Broken Si-H bonds at a Si/SiO₂ interface with a logistic spread of barriers

PROBLEM

A model Si/SiO₂ interface is held at 125 °C under constant electrical stress. All its Si-H bonds are intact at t = 0. A bond with barrier E breaks by a first-order process at the rate

k(E) = ν exp(−E/kT),

and broken bonds do not re-form. Here k without an argument is Boltzmann's constant, and T is the absolute temperature. The barriers have the logistic density

g(E) = (1/s) exp[−(E − Em)/s] / {1 + exp[−(E − Em)/s]}²,

with centre Em and width parameter s. The density is taken over the whole real axis of E.

Data of the model:
• attempt frequency ν = 10¹³ s⁻¹ (assumed)
• mean barrier without stress E₀ = 1.9 eV (assumed)
• lowering of every barrier by the stress ΔE = 0.2 eV (assumed)
• width parameter s = 0.2 eV (assumed)
• areal density of Si-H bonds N₀ = 5 × 10¹² cm⁻² (assumed)
• failure criterion: Nc = 10¹² cm⁻² broken bonds

Tasks:
(a) Derive a closed formula for the broken fraction f(t) when s is well above kT, and bound its error.
(b) Find the characteristic time and the initial power-law exponent.
(c) Find f at 1000 s and follow it to later times.
(d) Find the time to failure, and the factor by which the stress shortens it.

SOLUTION

(a) The formula

Step 1: average over the barriers. A bond with barrier E has broken by time t with probability

P(E,t) = 1 − exp[−νt exp(−E/kT)].

The broken fraction is therefore

f(t) = ∫ g(E) P(E,t) dE, with E from −∞ to ∞.

Step 2: integrate by parts. The share of bonds with barriers below E is

G(E) = 1/{1 + exp[−(E − Em)/s]}.

The product G·P vanishes at both ends of the axis, because G → 0 at −∞ and P → 0 at +∞. Hence f = −∫ G (∂P/∂E) dE. Now set

u = ln(νt) − E/kT, a = kT/s, τ = ν⁻¹ exp(Em/kT).

Then (E − Em)/s = a[ln(t/τ) − u]. With L(x) = 1/(1 + e^(−x)) the integral becomes

f(t) = ∫ L(a[ln(t/τ) − u]) w(u) du, w(u) = exp(u − e^u).

This step makes no approximation. The weight w is a normalised probability density with mean −γ and variance π²/6, where γ = 0.5772 is Euler's constant.

Step 3: expand about the mean. The argument of L has the mean x* = a[ln(t/τ) + γ] and the variance a²π²/6. In a Taylor expansion of L about x*, the linear term averages to zero. The second derivative L″ = L(1 − L)(1 − 2L) never exceeds 1/(6√3) in magnitude. The remainder therefore gives

|f − L(x*)| ≤ π²a²/(72√3).

Step 4: use s well above kT. Dropping aγ from x* changes L by at most aγ/4, since the slope of L is at most 1/4. What remains is the closed formula

f(t) ≈ 1/[1 + (t/τ)^(−kT/s)].

Its error is at most γa/4 + π²a²/(72√3) at every time, and this bound goes to zero as kT/s → 0.

The formula has a direct reading. It equals G(Ed) with Ed = kT ln(νt): bonds with barriers below Ed count as broken, and those above it as intact. The energy Ed rises with the logarithm of time and sweeps through the distribution.

(b) Characteristic time and exponent

The temperature is T = (125 + 273.15) K = 398.15 K, so

kT = 34.3 meV.

The stress-lowered mean barrier is

Em = E₀ − ΔE = 1.9 eV − 0.2 eV = 1.70 eV.

The ratio of thermal energy to width is

a = kT/s = (0.0343 eV)/(0.2 eV) = 0.172.

The characteristic time is

τ = exp(Em/kT)/ν = exp(49.55)/(10¹³ s⁻¹) = 3.30 × 10⁸ s.

For t far below τ, such that (t/τ)^a ≪ 1, the closed formula reduces to f ≈ (t/τ)^a. The initial exponent is thus 0.172. The full integral has the same exponent for a < 1. Its early limit is Γ(1 − a)(t/τ)^a, with a prefactor Γ(1 − a) = 1.13 here.

The logistic density places a share 1/[1 + exp(Em/s)] = 2.0 × 10⁻⁴ of the bonds at negative E. This share belongs to the model as stated.

(c) Broken fraction

At t = 1000 s the dividing energy is

Ed = kT ln(νt) = 1.26 eV.

The closed formula gives

f = 1/[1 + (1000 s / 3.30 × 10⁸ s)^(−0.172)] = 0.102.

This corresponds to N₀ f = 5.08 × 10¹¹ cm⁻² broken bonds.

Differentiating the closed formula gives the local slope on a log-log plot:

d ln f / d ln t = a(1 − f).

The slope starts at a and falls as bonds are used up. Four times show the course:

t = 1000 s: closed formula 0.102, full integral 0.113, local slope 0.154
t = 10⁵ s: closed formula 0.199, full integral 0.218, local slope 0.137
t = 10⁷ s: closed formula 0.354, full integral 0.379, local slope 0.111
t = 10⁹ s: closed formula 0.547, full integral 0.571, local slope 0.0776

The error bound from part (a) is 0.027 in f, and all four differences lie within it. As t → ∞, f tends to 1, and the closed formula gives an intact share that falls as (t/τ)^(−a). A straight power law fitted to early data would continue to rise past f = 1, whereas the closed formula saturates.

The closed formula is compared here with the full integral and with its own early power law (t/τ)^a, as functions of time at 125 °C with ν = 10¹³ s⁻¹, Em = 1.70 eV and s = 0.2 eV. The closed formula runs slightly below the full integral and bends over with it. The power law continues straight and reaches f = 1 at t = τ, where the closed formula gives only 1/2.

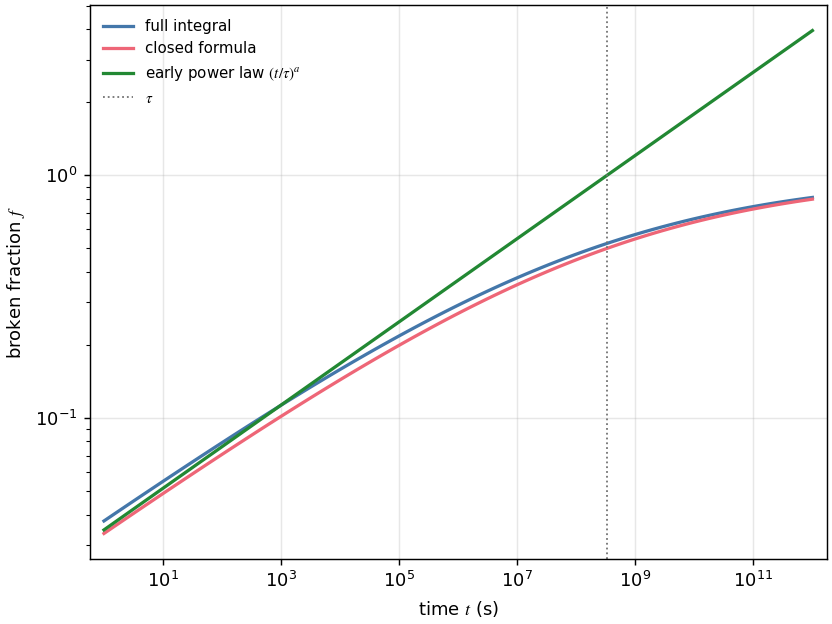

(d) Time to failure

The critical fraction is

fc = Nc/N₀ = (10¹² cm⁻²)/(5 × 10¹² cm⁻²) = 0.20.

Solving the closed formula for time gives

tc = τ [fc/(1 − fc)]^(s/kT) = (3.30 × 10⁸ s) × (0.250)^(5.83) = 1.02 × 10⁵ s.

The large exponent s/kT turns a small error in f into a large one in time, so the shift aγ from Step 3 must be restored. Keeping it replaces t by t e^γ, and the time to failure becomes

tc′ = e^(−γ) tc = 0.561 × 1.02 × 10⁵ s = 5.73 × 10⁴ s.

The full integral tests both values. It gives f = 0.2186 at tc and f = 0.2023 at tc′, against the target 0.20. The corrected time is the better projection. The factor e^(−γ) does not depend on kT/s, so a wide distribution does not remove it from the lifetime, even though the error in f itself vanishes.

At fixed fc, s and T, both lifetime formulas are proportional to τ. Lowering every barrier by ΔE therefore shortens the time to failure by the factor

exp(ΔE/kT) = exp(0.2 eV / 0.0343 eV) = 340.

RESULT

The model interface has τ = 3.30 × 10⁸ s and an initial exponent kT/s = 0.172. It reaches the failure criterion after 5.73 × 10⁴ s by the corrected formula. Without the barrier lowering the same formula gives 1.95 × 10⁷ s.